# Common crossing point in the transfer-length analysis of a gated channel

**Conventions.** The transistor is n-channel with $V_G>V_T$. $W$ is the channel width and $L$ the distance between the inner edges of the source and drain contacts. $C_i$ is the gate capacitance per area and $\mu$ the mobility. $R=V_D/I$ is taken in the limit $V_D\to0$. The sheet resistance of the gated channel is written

$$s=\frac{1}{\mu C_i(V_G-V_T)} .$$

$R_c$ is the total contact resistance, source plus drain. $\mu$, $C_i$, $V_T$ and the contacts are the same for all $L$.

## Problem 1: Channel and contacts in series

The source and drain contacts have resistances $R_s$ and $R_d$, which at fixed $V_G$ do not depend on the current. The channel obeys the gradual-channel law $I=\mu C_iW\,(V_G-V_T-V)\,dV/dx$. Find $RW$ for $V_D\to0$.

**Solution.** The channel ends sit at $V_1=IR_s$ and $V_2=V_D-IR_d$. With $u=V_G-V_T$ and $k=\mu C_iW/L$, integration along the channel gives

$$I=k\int_{V_1}^{V_2}(u-V)\,dV=k\,(V_2-V_1)\left(u-\frac{V_1+V_2}{2}\right).$$

Insert $V_1$ and $V_2$, divide by $V_D$, and set $g=I/V_D$ and $R_c=R_s+R_d$:

$$g=k\,(1-gR_c)\left(u-\frac{V_D}{2}\left[1+g(R_s-R_d)\right]\right).$$

On the branch where $I\to0$ with $V_D$, the term in $V_D$ drops out and $g=ku(1-gR_c)$. Hence $1/g=1/(ku)+R_c$, or

$$RW=R_cW+sL .$$

The contact drops shift the local gate overdrive, but this shift does not enter the limit. At fixed $V_G$, $RW$ is a straight line in $L$ with slope $s$ and intercept $R_cW$.

## Problem 2: Resistance of a gated overlap

Each contact overlaps the gate over a length $d$. Under the contact runs the accumulated layer, with the same sheet resistance $s$ as the channel. Between layer and electrode lies a vertical resistance $\rho$ (resistance times area), independent of $V_G$. Find $R_cW$ for two equal contacts.

**Solution.** Let $x$ run from the inner contact edge, $x=0$, to the outer end of the overlap, $x=d$. Measure the layer potential $V(x)$ from the electrode, and let $I(x)$ be the layer current towards $+x$. Ohm's law along the layer and current loss into the electrode give

$$\frac{dV}{dx}=-\frac{s}{W}I,\qquad \frac{dI}{dx}=-\frac{W}{\rho}V
\quad\Rightarrow\quad \frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad L_T=\sqrt{\rho/s}.$$

No current leaves the outer end, so $V'(d)=0$ and

$$V(x)=V(0)\,\frac{\cosh[(d-x)/L_T]}{\cosh(d/L_T)} .$$

The current entering at the edge is $I(0)=-(W/s)V'(0)=\dfrac{W}{sL_T}V(0)\tanh(d/L_T)$. One contact therefore contributes $V(0)W/I(0)=sL_T\coth(d/L_T)$. The other contact has the same resistance, since reversing the current reverses $V$ as well. With $sL_T=\sqrt{\rho s}$,

$$R_cW=2\sqrt{\rho s}\,\coth\!\left(d\sqrt{s/\rho}\right).$$

## Problem 3: The linear contact law

Expand the result for an overlap short compared with $L_T$. Identify a gate-independent part $R_0$ and a length $l_0$.

**Solution.** Put $z=d/L_T=d\sqrt{s/\rho}$, so that $\sqrt{\rho s}=\rho z/d$. The series $z\coth z=1+z^2/3-z^4/45+\dots$ gives

$$R_cW=\frac{2\rho}{d}+\frac{2d}{3}\,s-\frac{2d^3}{45\rho}\,s^2+\dots$$

To first order in $z^2=sd^2/\rho$ this is

$$R_cW=R_0+l_0s=R_0+\frac{l_0}{\mu C_i(V_G-V_T)},\qquad R_0=\frac{2\rho}{d},\quad l_0=\frac{2d}{3}.$$

$R_0$ comes from the vertical path. The length $l_0$ measures the lateral path under both contacts, which the gate modulates together with the channel.

## Problem 4: The common crossing point

Take $R_cW=R_0+l_0s$ as the contact law.

(a) Show that the lines of $RW$ against $L$ for all gate voltages meet in a single point.

(b) Show that, conversely, a common point implies this contact law.

**Solution.** (a) Insert the law into the result of Problem 1:

$$\boxed{\,RW=R_0+\frac{L+l_0}{\mu C_i(V_G-V_T)}\,}$$

At $L=-l_0$ the gate-dependent term vanishes, so each line passes through

$$L=-l_0,\qquad RW=R_0 .$$

Two different gate voltages give different slopes $s$, and two lines with different slopes share one point. The crossing point is therefore unique. It lies at negative $L$ for $l_0>0$ and is reached by extending the lines beyond the real channel lengths.

(b) Let $R_cW=f(s)$ be any function, and let all lines $f(s)+sL$ pass through $(L,RW)=(-a,b)$. Then $f(s)-sa=b$, so $f(s)=b+as$ for each $s$ in the set. This is the contact law with $R_0=b$ and $l_0=a$.

Two consequences:

- The intercept at $L=0$ is $R_0+l_0s$. It exceeds $R_0$ when $l_0>0$, and it changes with $V_G$.
- Two lines with different slopes cross whatever $f$ is. A test of the contact law needs at least three gate voltages.

## Problem 5: Shift of the crossing by the next term

Keep the $s^2$ term of Problem 3. Where do the lines with sheet resistances $s_1\neq s_2$ cross?

**Solution.** Write $f(s)=R_0+l_0s-Cs^2$ with $C=2d^3/(45\rho)$. Equating $f(s_1)+s_1L$ and $f(s_2)+s_2L$ gives

$$L_\times=-\frac{f(s_1)-f(s_2)}{s_1-s_2}=-l_0+C(s_1+s_2),\qquad (RW)_\times=R_0+Cs_1s_2 .$$

The crossing now depends on the pair of gate voltages. With $l_0=2d/3$ its distance from $L=0$ is

$$-L_\times=\frac{2d}{3}\left[1-\frac{(s_1+s_2)d^2}{15\rho}\right].$$

The quadratic term moves the crossing towards $L=0$.

## Problem 6: Hydrogenated amorphous silicon with n+ contacts

A model transistor has a hydrogenated amorphous silicon channel and n+ silicon contacts that overlap the gate by $d=$ 1.5 µm each. The gate nitride is 310 nm thick, with an assumed relative permittivity of 7. The table lists model readings of $RW$ at small $V_D$.

| $V_G$ (V) | $RW$ at $L=$ 10 µm (Ω cm) | $RW$ at $L=$ 30 µm (Ω cm) |
|---|---|---|
| 10 | 24776 | 45609 |
| 14 | 20965 | 34854 |
| 22 | 17914 | 26247 |

Find $l_0$, $R_0$, $V_T$ and $\mu$. Test the common crossing and compare $l_0$ with the overlap model.

**Solution.** *Lines.* The slope is the difference of the two readings divided by the difference of the lengths. The intercept follows by extension to $L=0$.

| $V_G$ (V) | slope $s$ (MΩ) | intercept $R_cW$ (kΩ cm) |
|---|---|---|
| 10 | 10.4 | 14.4 |
| 14 | 6.94 | 14.0 |
| 22 | 4.17 | 13.7 |

*Crossing.* The first and third lines give

$$l_0=\frac{(R_cW)_1-(R_cW)_3}{s_1-s_3},\qquad R_0=(R_cW)_1-l_0s_1 ,$$

that is, $l_0=$ 0.979 µm and $R_0=$ 13.3 kΩ cm.

*Test.* The second line was not used. At $L=-l_0$ it differs from $R_0$ by a relative amount of 7.3 × 10⁻⁵. The three lines thus meet in one point to this accuracy.

The three lines cross to the left of $L=0$, where the markers $L=-l_0$ and $RW=R_0$ meet, and fan out from there. Plotted is $RW$ against $L$ at $V_G=$ 10, 14 and 22 V for the overlap $d=$ 1.5 µm, each line drawn through its two readings and extended to negative $L$; the points are the readings at $L=$ 10 µm. At $L=0$ the lines are still slightly apart and all lie above $R_0$, so the intercept there is not the gate-independent part of the contact resistance.

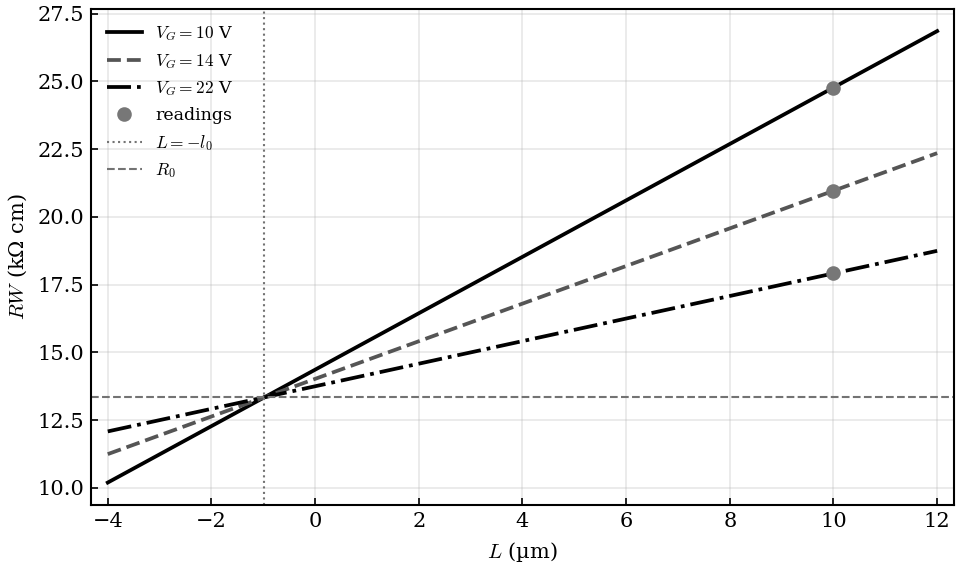

*Channel.* Since $1/s=\mu C_i(V_G-V_T)$, the first and third slopes give

$$\mu C_i=\frac{1/s_3-1/s_1}{V_{G3}-V_{G1}},\qquad V_T=V_{G1}-\frac{1}{\mu C_is_1}.$$

The threshold is $V_T=$ 2.00 V. With $C_i=\varepsilon_r\varepsilon_0/t$ for the nitride of thickness $t$, the mobility is $\mu=$ 0.600 cm²/(V s). It comes from slopes alone, so the contact resistance does not enter it.

*Contacts.* To first order, $\rho=R_0d/2=$ 1.00 Ω cm². The expansion parameter at the lowest gate voltage is $s_1d^2/\rho=$ 0.234. The linear law predicts $l_0=2d/3=$ 1 µm. With the correction of Problem 5 for the first and third lines, the prediction becomes 0.978 µm, against 0.979 µm from the readings.

*Weight of the contacts.* At $L=$ 10 µm and $V_G=$ 22 V the contacts carry the fraction $R_c/R=$ 0.767 of the total resistance. At $V_G=$ 10 V the fraction is 0.580. Raising the gate voltage lowers $sL$ and $l_0s$ but leaves $R_0$ unchanged, so the contact share grows.